# Sudden expansion of a box: an overlap integral with the wrong upper limit

My first calculation of the level populations after a sudden expansion, recorded in Section 2, is **wrong**. It integrates the old wave function over the whole new box, although that wave function occupies the old box alone. The wrong amplitudes and populations carry a tilde.

## 1. Premises and conventions

A particle of mass $m$ moves along $x$ between impenetrable walls at $x=0$ and $x=L$. For $t<0$ it is in the ground state, with energy

$$\varepsilon=\frac{\pi^2\hbar^2}{2mL^2}.$$

At $t=0$ the right wall is moved to $x=\gamma L$, with $\gamma>1$. I take the move to be instantaneous, so that the wave function just after it equals the wave function just before it. The eigenfunctions and energies of the new box are

$$\phi_n(x)=\sqrt{\frac{2}{\gamma L}}\,\sin k_nx,\qquad k_n=\frac{n\pi}{\gamma L},\qquad E_n=\frac{n^2}{\gamma^2}\,\varepsilon, \tag{1}$$

with $n=1,2,\dots$ The $\phi_n$ are orthonormal and complete on $0\le x\le\gamma L$. I choose the initial state real, so its expansion coefficients $c_n$ are real. Evolution in the new box multiplies each coefficient by a phase, and the populations $P_n=c_n^2$ are therefore constant for $t>0$.

My case is a sodium atom of mass 22.99 amu between two light sheets 5 µm apart, with $\gamma$ = 2.5. I assume that the sheets act as infinitely high, sharp walls, and that the motion parallel to them separates and is unaffected by the move. All numbers below belong to this model. The energy scale is $\varepsilon/h$ = 86.8 Hz, and the lowest level of the new box lies at $E_1/h$ = 13.9 Hz.

Both calculations use the same antiderivative. With $u=x/L$ and $n\ne\gamma$, I define

$$G_n(u)=\frac{\gamma\left[n\sin(\pi u)\cos(n\pi u/\gamma)-\gamma\cos(\pi u)\sin(n\pi u/\gamma)\right]}{\pi(\gamma^2-n^2)}. \tag{2}$$

On differentiation the two products of cosines cancel, which leaves $G_n'(u)=\sin(\pi u)\sin(n\pi u/\gamma)$. Also $G_n(0)=0$.

## 2. The wrong attempt

I write down the ground-state formula

$$\chi(x)=\sqrt{\frac2L}\,\sin\frac{\pi x}{L}.$$

I then argue, wrongly, that since the new eigenfunctions live on $0\le x\le\gamma L$, I should multiply this formula by $\phi_n$ and integrate over that whole interval:

$$\tilde c_n=\int_0^{\gamma L}\phi_n(x)\,\chi(x)\,dx=\frac{2}{\sqrt\gamma}\,G_n(\gamma).\qquad\text{(wrong)} \tag{3}$$

At $u=\gamma$ the second term of (2) vanishes because $\sin n\pi=0$, and the first contains $\cos n\pi=(-1)^n$. For non-integer $\gamma$ this gives

$$\tilde c_n=\frac{2\sqrt\gamma\,(-1)^n\,n\sin\pi\gamma}{\pi(\gamma^2-n^2)},\qquad \tilde P_n=\frac{4\gamma\,n^2\sin^2\pi\gamma}{\pi^2(\gamma^2-n^2)^2}.\qquad\text{(wrong)} \tag{4}$$

The result passes a first check: as $\gamma\to1$, it gives $\tilde P_1\to1$ and $\tilde P_n\to0$ for the other levels, as it must when the wall stays in place. For the sodium atom it gives $\tilde P_1$ = 0.0368, $\tilde P_2$ = 0.801 and $\tilde P_3$ = 1.21. My wrong answer is that the atom is most likely to be found in level $n=3$.

## 3. The symptom

**A population exceeds one.** The Cauchy–Schwarz inequality bounds the squared overlap of two normalised states by 1, and $\tilde P_3$ violates this bound.

**The populations do not add up to one.** To see how much is in excess, I apply Parseval's theorem. The $\tilde c_n$ are the coefficients of $\chi$ on the new box, so

$$S\equiv\sum_{n=1}^\infty\tilde P_n=\int_0^{\gamma L}\chi^2\,dx=\gamma-\frac{\sin2\pi\gamma}{2\pi}. \tag{5}$$

This equals 1 at $\gamma=1$. Its derivative with respect to $\gamma$ is $2\sin^2\pi\gamma$, which is positive except at isolated points, so $S>1$ for every $\gamma>1$. In my case $S$ = 2.50: one atom has turned into a total probability of $5/2$.

**The mean energy is infinite.** At large $n$, (4) falls as $n^{-2}$ while $E_n$ grows as $n^2$. The terms of the energy sum approach a constant,

$$\lim_{n\to\infty}\tilde P_nE_n=\frac{4\sin^2\pi\gamma}{\pi^2\gamma}\,\varepsilon, \tag{6}$$

which is nonzero for non-integer $\gamma$. For the sodium atom each further high level adds about 0.162 $\varepsilon$, and the sum diverges. Dividing all populations by $S$ would restore the total probability but leave this divergence, so the fault is more than a missing normalisation factor.

## 4. The faulty line

The fault is in (3); the integration that leads from there to (4) is correct. The formula $\chi$ describes the old ground state between the old walls. Beyond $x=L$ the potential was infinite and the wave function was zero. The state that the new box inherits is

$$\psi(x)=\begin{cases}\chi(x), & 0\le x\le L,\\ 0, & L<x\le\gamma L.\end{cases} \tag{7}$$

The scalar product does run over the whole new box, but its integrand is $\phi_n\psi$, which vanishes for $x>L$. By using $\chi$ there I continued the sine into a region that the atom had not reached, and added to each amplitude the spurious piece

$$\tilde c_n-c_n=\int_L^{\gamma L}\phi_n\,\chi\,dx.$$

This accounts for each observation above. The interval of the spurious piece shrinks to nothing as $\gamma\to1$, so that check could not reveal the slip. For $\gamma=5/2$ the continued sine has two and a half arches, each full arch carrying unit probability, which is the value of $S$.

The continued sine also ends at the new wall with the value $\chi(\gamma L)=\sqrt{2/L}\,\sin\pi\gamma$, which for $\gamma=5/2$ is a maximum. It thus violates the boundary condition of the new box. One integration by parts in (3) produces the boundary term

$$-\sqrt{\frac{2}{\gamma L}}\,\frac{(-1)^n\chi(\gamma L)}{k_n}=-\frac{2\sqrt\gamma\,(-1)^n\sin\pi\gamma}{n\pi}.$$

This is the leading term of $\tilde c_n$ at large $n$, and its square is the $n^{-2}$ tail that makes the energy diverge.

An integer $\gamma$ would have concealed the energy symptom. In that case $\chi=\sqrt\gamma\,\phi_\gamma$ on the new box, so the slip puts a weight $\gamma$ into the level $n=\gamma$ and none elsewhere. After division by $S=\gamma$ I would have had a normalised distribution with mean energy $\varepsilon$, and it would still have been wrong.

## 5. The mended derivation

### Populations

With the state (7), the integral stops at $x=L$:

$$c_n=\int_0^{L}\phi_n(x)\,\chi(x)\,dx=\frac{2}{\sqrt\gamma}\,G_n(1).$$

At $u=1$ it is the first term of (2) that vanishes, because $\sin\pi=0$, while $\cos\pi=-1$ makes the second term enter with a plus sign. For $n\ne\gamma$,

$$c_n=\frac{2\gamma^{3/2}\sin(n\pi/\gamma)}{\pi(\gamma^2-n^2)},\qquad \boxed{P_n=\frac{4\gamma^3\sin^2(n\pi/\gamma)}{\pi^2(\gamma^2-n^2)^2}} \tag{8}$$

If $\gamma$ is an integer, the level $n=\gamma$ needs its own integral:

$$c_\gamma=\frac{2}{\sqrt\gamma}\int_0^1\sin^2\pi u\,du=\frac1{\sqrt\gamma},\qquad P_\gamma=\frac1\gamma. \tag{9}$$

This is also the limit of (8) as $n\to\gamma$. For $\gamma=5/2$ no level has $n=\gamma$, and (8) covers them all.

Parseval's theorem now gives

$$\sum_{n=1}^\infty P_n=\int_0^{\gamma L}\psi^2\,dx=\int_0^L\chi^2\,dx=1,$$

so no population can exceed one.

Equation (8) vanishes when $n/\gamma$ is an integer greater than 1. Inside the old box such a $\phi_n$ is proportional to an excited state of the old box, which is orthogonal to the old ground state. For $\gamma=5/2$ the levels $n=5,10,15,\dots$ stay empty.

### Mean energy

The function $\psi$ is continuous, piecewise smooth, and zero at both walls of the new box. Integration by parts therefore leaves no boundary term:

$$\int_0^{\gamma L}\psi'(x)\sqrt{\frac{2}{\gamma L}}\,\cos k_nx\,dx=k_nc_n.$$

These cosines, together with the constant function, form a complete orthonormal set on the new box once the constant is normalised. The constant component of $\psi'$ is zero, since $\psi(\gamma L)-\psi(0)=0$. Parseval's theorem for $\psi'$ then reads $\sum_n k_n^2c_n^2=\int\psi'^2dx$, and

$$\langle E\rangle=\sum_{n=1}^\infty P_nE_n=\frac{\hbar^2}{2m}\,\frac{2\pi^2}{L^3}\int_0^L\cos^2\frac{\pi x}{L}\,dx=\varepsilon. \tag{10}$$

The mean energy is unchanged for every $\gamma>1$, so the mean work done on the atom in the sudden expansion is zero.

### Second moment

The correct populations have an $n^{-4}$ envelope. This makes the sum (10) converge, but the terms of the second moment are

$$P_nE_n^2=\frac{4\varepsilon^2}{\pi^2\gamma}\,\frac{n^4}{(n^2-\gamma^2)^2}\,\sin^2\frac{n\pi}{\gamma}.$$

The middle factor is $1+O(n^{-2})$, and its departure from 1 contributes a convergent sum. For the last factor I put $\theta=\pi/\gamma$ and use

$$\sum_{n=1}^N\sin^2n\theta=\frac N2-\frac{\sin N\theta\,\cos(N+1)\theta}{2\sin\theta}.$$

Since $0<\theta<\pi$, the second term is bounded as $N$ grows. Hence

$$\sum_{n=1}^NP_nE_n^2=\frac{2\varepsilon^2}{\pi^2\gamma}\,N+O(1), \tag{11}$$

and $\langle E^2\rangle$ diverges, at a mean rate of 0.0811 $\varepsilon^2$ per level in my case.

Having just rejected one calculation for a divergence, I need to trace this one to its source. The slope of $\psi$ jumps at $x=L$ from $-\sqrt{2/L}\,\pi/L$ to zero, so

$$\psi''=-\frac{\pi^2}{L^2}\,\psi+\sqrt{\frac2L}\,\frac{\pi}{L}\,\delta(x-L).$$

I project this on $\phi_n$ and integrate the left side by parts twice, with both functions vanishing at the walls:

$$\left(\frac{\pi^2}{L^2}-k_n^2\right)c_n=\sqrt{\frac2L}\,\frac{\pi}{L}\,\phi_n(L).$$

Solving for $c_n$ reproduces (8) without use of the antiderivative (2). The $n^{-4}$ tail thus comes from the kink at the old wall. The delta function is not square integrable, so the Hamiltonian acting on $\psi$ gives no state of finite norm. The infinite $\langle E^2\rangle$ follows from my premises of hard walls and an instantaneous move, whereas the infinite mean energy of Section 3 contradicts (10), which follows from those same premises.

## 6. The size of the error for the sodium atom

The table compares (8) with (4) at $\gamma$ = 2.5. It includes the rescaled wrong populations $\tilde P_n/S$, to separate the error in the total from the error in the shape.

| $n$ | $E_n/h$ (Hz) | correct $P_n$ | wrong $\tilde P_n$ | wrong, rescaled $\tilde P_n/S$ |
|---|---|---|---|---|
| 1 | 13.9 | 0.2078 | 0.0368 | 0.0147 |
| 2 | 55.5 | 0.4322 | 0.8006 | 0.3202 |
| 3 | 125 | 0.2893 | 1.2058 | 0.4823 |
| 4 | 222 | 0.0603 | 0.1705 | 0.0682 |
| 5 | 347 | 0 | 0.0721 | 0.0288 |
| 6 | 500 | 0.0065 | 0.0412 | 0.0165 |

The most probable level is $n=2$, where the wrong attempt gave $n=3$. The slip makes the ground-state population too small by a factor of 5.65 and that of $n=3$ too large by a factor of 4.17. It also fills the level $n=5$, which should be empty.

The expansion ratio $\gamma$ is the only parameter in (8) and (4), and the figure follows the correct and the wrong populations of levels 1 and 3 as it varies, with my case $\gamma$ = 2.5 marked. The two calculations agree as $\gamma\to1$, which is why my first check passed. At larger $\gamma$ the wrong $\tilde P_1$ falls too fast, while $\tilde P_3$ breaks through the bound of 1 and reaches 3 at $\gamma=3$, where the correct population is $1/3$.

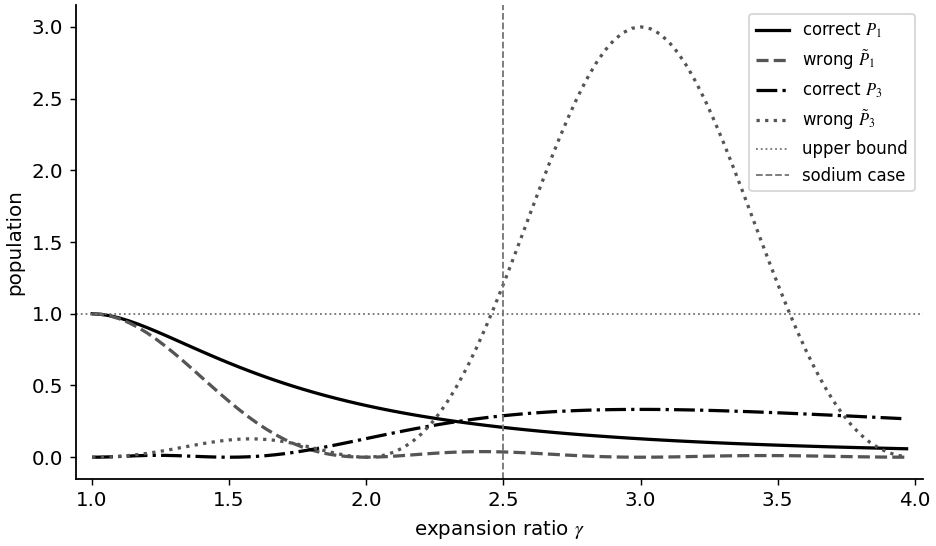

For a single measure of the error left after rescaling, I take the total variation distance $D=\frac12\sum_n|P_n-\tilde P_n/S|$. At $\gamma=5/2$ I have $\sin^2\pi\gamma=1$ and $S=\gamma$, so wherever $P_n\neq0$,

$$\frac{\tilde P_n/S}{P_n}=\frac{n^2}{\gamma^3\sin^2(n\pi/\gamma)}.$$

Because $\gamma^3<16$, this ratio exceeds 1 for all $n\ge4$. The table shows that it exceeds 1 at $n=3$ as well and is below 1 at $n=1$ and $n=2$. Both distributions are normalised, so the total excess equals the total deficit, and

$$D=P_1+P_2-\frac{\tilde P_1+\tilde P_2}{S}.$$

Levels 1 and 2 are the two with $E_n<\varepsilon$. The probability of finding the atom below its original energy is 0.640, against 0.335 from the rescaled wrong answer. The difference, $D$ = 0.305, is the probability that remains in the wrong levels after rescaling.

The energy sums, cut off at level $N$, compare as follows.

| $N$ | wrong $\sum\tilde P_nE_n/\varepsilon$ | correct $\sum P_nE_n/\varepsilon$ | correct $\sum P_nE_n^2/\varepsilon^2$ |
|---|---|---|---|
| 10 | 4.00 | 0.947 | 1.71 |
| 20 | 5.72 | 0.974 | 2.57 |
| 40 | 9.02 | 0.987 | 4.22 |
| 80 | 15.52 | 0.994 | 7.47 |

The wrong first moment grows linearly with $N$ according to (6), and the correct second moment according to (11). Through $N=80$ the wrong energy sum, divided by $h$, has reached 1350 Hz and has no finite limit. The correct one has reached 86.2 Hz and converges to the atom's initial value, $\varepsilon/h$ = 86.8 Hz.